# Nucleate boiling on a cryogenic package: a wrong count of sites and its repair

## Problem

The lid of a cryogenic circuit package is immersed in saturated liquid nitrogen. It must reject a load $q_L$ = 12 W/cm² at a wall superheat $\Delta T = T_w - T_{sat}$ of no more than 8 K. Using the Mikic–Rohsenow transient-conduction model, find

(a) the wall-averaged heat flux at the permitted superheat;

(b) the superheat that the load requires, and hence whether the lid meets the specification.

The liquid and the boiling surface are a model system with the assumed round parameters below. All numerical results belong to this model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Thermal conductivity of the liquid | $k_l$ | 0.14 W/(m K) |
| Density of the liquid | $\rho_l$ | 800 kg/m³ |
| Specific heat of the liquid | $c_l$ | 2000 J/(kg K) |
| Bubble departure diameter | $D$ | 0.5 mm |
| Departure frequency of one site | $f$ | 100 s⁻¹ |
| Density of active sites | $n$ | 400 cm⁻² |

**Premises.**

1. The wall is treated as an unbounded plane at a uniform, constant temperature $T_w$. Flux is positive from wall to liquid.
2. Each site releases a bubble once per period $1/f$. A departure instantly replaces the liquid over the site's influence area, a disc of radius $D$ and area $\pi D^2$, with liquid at $T_{sat}$.
3. Between renewals, heat is conducted normal to the wall into a semi-infinite liquid of constant properties. This is the sole heat path of the model, so wall outside every influence area contributes nothing.
4. The quantities $D$, $f$ and $n$ are independent of one another and of the superheat.
5. The sites are scattered independently and uniformly, as a Poisson process of density $n$. Their phases within the period are independent and uniformly distributed.

## 1. A wrong attempt

**This attempt is wrong, and so are both of its answers.** It keeps adding the contributions of sites after their influence areas have used up the surface.

**Line 1.** Let $z$ be the distance from the wall, $t$ the time since renewal and $a = k_l/(\rho_l c_l)$ the thermal diffusivity. The solution of $\partial_t T = a\,\partial_z^2 T$ with $T = T_{sat}$ at $t=0$ and $T = T_w$ at $z=0$ is

$$T - T_{sat} = \Delta T\,\operatorname{erfc}\frac{z}{2\sqrt{at}} .$$

Fourier's law gives the wall flux into liquid of age $t$:

$$j(t) = -k_l\,\partial_z T\big|_{z=0} = \Delta T\sqrt{\frac{k_l\rho_l c_l}{\pi t}} . \tag{1}$$

**Line 2.** The heat absorbed per unit area during an undisturbed interval $\tau$ is

$$E(\tau) = \int_0^\tau j\,dt = 2\Delta T\sqrt{\frac{k_l\rho_l c_l\,\tau}{\pi}} . \tag{2}$$

With one renewal per period, the mean flux is

$$q_1 = fE(1/f) = h_1\Delta T, \qquad h_1 = 2\sqrt{\frac{k_l\rho_l c_l f}{\pi}} . \tag{3}$$

Here $h_1$ = 5340 W/(m² K) and $q_1$ = 4.27 W/cm².

**Line 3.** An isolated site therefore removes heat at the rate $\pi D^2 q_1$ = 33.6 mW.

**Line 4.** There are $n$ sites per unit area, so their contributions add up to

$$q_{\rm add} = n\pi D^2 q_1 = 2\sqrt{\pi k_l\rho_l c_l f}\;D^2 n\,\Delta T . \tag{4}$$

**Line 5 (wrong answers).** (a) The flux is 13.4 W/cm². (b) The load requires a superheat of 7.15 K, so the lid passes.

## 2. The symptom

Define the nominal coverage, the summed influence area per unit wall area:

$$\phi = n\pi D^2 .$$

Equation (4) reads $q_{\rm add} = \phi\,q_1$, so it uses $\phi$ as the fraction of the wall that carries the flux $q_1$. The data give $\phi$ = 3.14, and a fraction of the wall cannot exceed 1. The summed area already equals the wall area at $n = 1/(\pi D^2)$ = 127 cm⁻².

A flux above $q_1$ is not in itself a contradiction, because a point that lies in several discs is renewed more often than once per period. The decisive test is whether the available renewals can carry the claimed flux.

Consider a point covered by $m \ge 1$ discs. Its $m$ renewals cut the period into intervals $x_i/f$, with $x_i \ge 0$ and $\sum_i x_i = 1$. Each interval absorbs the heat given by (2), so the time-averaged flux at this point is

$$q_m = f\sum_{i=1}^m E(x_i/f) = q_1\sum_{i=1}^m\sqrt{x_i} . \tag{5}$$

Since $\sqrt{x_i} \ge x_i$, the sum is at least 1. By the Cauchy–Schwarz inequality it is at most $\sqrt m$, the value reached for equal intervals:

$$q_1 \le q_m \le q_1\sqrt m . \tag{6}$$

Let angle brackets denote an average over the wall, with $m=0$ and zero flux at uncovered points. Each disc adds 1 to $m$ over an area $\pi D^2$, so $\langle m\rangle = \phi$. A second use of the Cauchy–Schwarz inequality gives $\langle\sqrt m\rangle \le \sqrt{\langle m\rangle}$, and the wall-averaged flux obeys

$$q \le q_1\sqrt{\phi} . \tag{7}$$

Premise 5 was not used, so this ceiling holds for any placement of the sites and any choice of their phases. Equation (4) breaks it whenever $\phi > 1$.

For the lid, the ceiling is 7.57 W/cm², while the attempt claims 13.4 W/cm². In terms of rates, (3) shows that carrying $\phi q_1$ would take evenly spaced renewals of the whole wall at $\phi^2 f$ = 987 s⁻¹. The sites supply a mean rate of $\phi f$ = 314 s⁻¹. **The attempt removes more heat than its own bubbles can account for.**

## 3. The faulty line

**Line 4 is the faulty line.** Lines 1 to 3 follow from the premises for an isolated site. Line 4 adds the sites as though each had a patch of wall to itself.

If the discs do not overlap, $m$ is 0 or 1 everywhere, the covered fraction is $\phi$, and (4) is correct. It is the Mikic–Rohsenow result, and disjoint influence areas are its condition. That condition cannot be met with $\phi > 1$.

Where $m$ discs overlap, Line 4 credits the point with $m q_1$, as if $m$ separate layers of liquid were being heated there. There is one layer, and its age is the time since the most recent departure from any of the $m$ sites. Each departure cuts short the heating interval begun by the previous one.

For two overlapping discs, (5) gives $q_2/q_1 = \sqrt x + \sqrt{1-x}$. This equals 1 for simultaneous departures and $\sqrt2$ for evenly alternating ones, and its average over a uniform phase difference is $4/3$. Line 4 uses 2.

Under premise 5, $m$ has the Poisson distribution

$$P_m = e^{-\phi}\frac{\phi^m}{m!} .$$

On the lid, 4.32 % of the wall is uncovered, 13.6 % is covered once and 82.1 % is covered twice or more. Line 4 overcounts on all of this last part.

## 4. The mended derivation

Keep (1), and average it over the age of the liquid, so that each point of the wall is counted once.

**Step 1: distribution of ages.** Fix a point and an instant. The sites able to renew that point lie within a distance $D$ of it, and their number is Poisson distributed with mean $\phi$. For $0 \le t \le 1/f$, each has released a bubble during the preceding time $t$ with probability $ft$, independently of the others. The probability that none has done so is

$$S(t) = \sum_{m=0}^\infty P_m\,(1-ft)^m = e^{-\phi f t} .$$

The probability density of the age is therefore

$$w(t) = -\frac{dS}{dt} = \phi f\,e^{-\phi f t}, \qquad 0 < t < \frac1f . \tag{8}$$

The remaining probability, $S(1/f) = e^{-\phi}$, belongs to the uncovered points, which carry no flux.

**Step 2: mean flux.** A renewal erases the previous temperature profile, so the flux at a covered point is $j(t)$ with $t$ its present age. All points are statistically equivalent, and the wall average is

$$q = \int_0^{1/f} j(t)\,w(t)\,dt .$$

Insert (1) and (8) and substitute $t = u^2/f$, so that $dt/\sqrt t = 2\,du/\sqrt f$:

$$q = q_1\,\phi\int_0^1 e^{-\phi u^2}\,du . \tag{9}$$

**Step 3: result.** The integral is an error function. Under premises 1 to 5, for any $\phi$,

$$\boxed{\,q = h_1\,G(\phi)\,\Delta T, \qquad G(\phi) = \frac{\sqrt{\pi\phi}}{2}\operatorname{erf}\sqrt\phi\,} \tag{10}$$

**Check on the limits.** Expanding the exponential in (9) gives

$$G = \phi - \frac{\phi^2}{3} + \dots ,$$

so (4) is recovered for sparse sites. The second term agrees with the two-disc count of Section 3: to leading order a fraction $\phi^2/2$ of the wall is covered twice, and Line 4 overstates its flux by $(2 - 4/3)\,q_1$.

For large $\phi$, $G$ approaches $\sqrt{\pi\phi}/2$, so the flux grows as $\sqrt n$ instead of $n$. Since $\operatorname{erf}\sqrt\phi < 1$ and $\sqrt\pi/2 < 1$, (10) respects the ceiling (7) at every coverage.

**Check by counting intervals.** At a point covered by $m \ge 2$ discs, the interval following a given departure exceeds the fraction $x$ of the period with probability $(1-x)^{m-1}$. The phase average of (5) is then $q_1 g_m$, with

$$g_m = m(m-1)\int_0^1\sqrt x\,(1-x)^{m-2}\,dx = \frac{\sqrt\pi}{2}\,\frac{m!}{\Gamma(m+\tfrac12)} .$$

The last form also gives the required $g_1 = 1$. Weighting with $P_m$ yields

$$\sum_{m=1}^\infty P_m g_m = \frac{\sqrt\pi}{2}\,e^{-\phi}\sum_{m=1}^\infty\frac{\phi^m}{\Gamma(m+\tfrac12)} = G(\phi),$$

because the last series sums to $\sqrt\phi\,e^{\phi}\operatorname{erf}\sqrt\phi$. The two routes agree.

## 5. The size of the error

Dividing (4) by (10) gives the factor by which the attempt overstates the flux:

$$\frac{q_{\rm add}}{q} = \frac{\phi}{G(\phi)} = \frac{2\sqrt\phi}{\sqrt\pi\,\operatorname{erf}\sqrt\phi} . \tag{11}$$

The liquid properties, the frequency and the superheat cancel. The factor is the reciprocal of the integral in (9), so it exceeds 1 and rises steadily with $\phi$. At $\Delta T$ = 8 K the comparison runs as follows, the last row being the lid of the problem.

| $n$ (cm⁻²) | $\phi$ | Added flux (4), W/cm² | Mended flux (10), W/cm² | Factor (11) |
|---|---|---|---|---|
| 10 | 0.0785 | 0.336 | 0.327 | 1.03 |
| 50 | 0.393 | 1.68 | 1.48 | 1.13 |
| 100 | 0.785 | 3.36 | 2.65 | 1.27 |
| 200 | 1.57 | 6.71 | 4.38 | 1.53 |
| 400 | 3.14 | 13.4 | 6.63 | 2.02 |

Randomly placed discs overlap before their summed area reaches the wall area. The overstatement is already 10 % at $\phi$ = 0.298, or $n$ = 37.9 cm⁻². Passing the test $\phi \le 1$ is thus necessary for (4) but not sufficient.

The gain from one more site, relative to the heat removed by an isolated site, is

$$\frac{dG}{d\phi} = \frac{G}{2\phi} + \frac{e^{-\phi}}{2} .$$

On the lid this equals 0.269. A further site adds on average 9.01 mW, where the attempt credits it with 33.6 mW.

Cutting $\phi$ off at 1 in (4) does not repair the attempt. It gives $q_1$, which by (5) is the flux of a fully covered wall whose sites all release their bubbles simultaneously. With the independent phases of premise 5, this value is 36 % too low, because it discards the extra renewals in the overlaps.

**Correct answers for the model.**

(a) With $G$ = 1.55, the flux at the permitted superheat is **6.63 W/cm²**. The wrong value, 13.4 W/cm², is about twice as large.

(b) The load requires $\Delta T = q_L/(h_1G)$ = **14.5 K**, against the wrong value of 7.15 K. This exceeds the limit by 6.48 K, so **the lid fails the specification**. The ceiling (7), 7.57 W/cm², also lies below the load, so no rearrangement or retiming of the same sites can make it pass under premises 1 to 4.

Replacing the sum of Line 4 by the average over ages reverses the verdict, as the plot of the added flux (4), the mended flux (10) and the ceiling (7) against site density shows for $\Delta T$ = 8 K, $D$ = 0.5 mm and $f$ = 100 s⁻¹. The two fluxes agree for sparse sites, but the added flux breaks through the ceiling at $\phi = 1$, or $n$ = 127 cm⁻², while the mended flux bends over and stays beneath it. At the lid's density of 400 cm⁻², only the wrong line lies above the load of 12 W/cm².

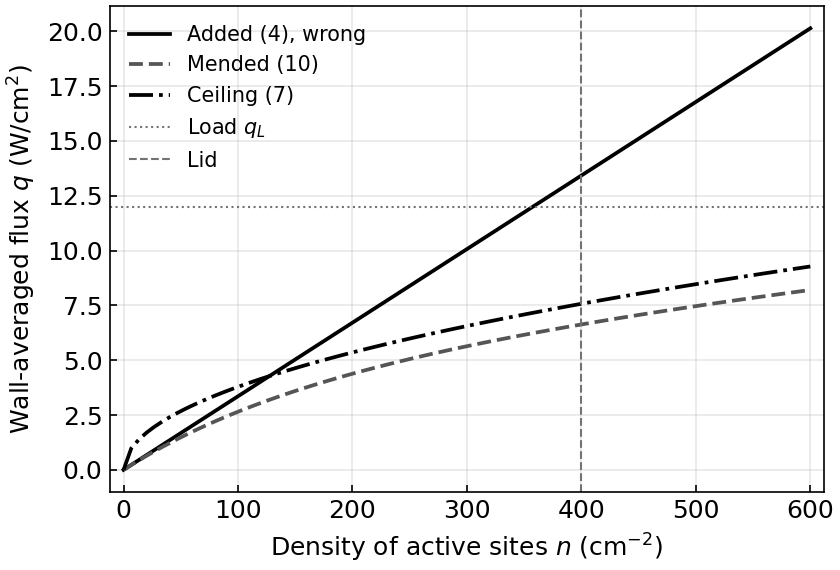

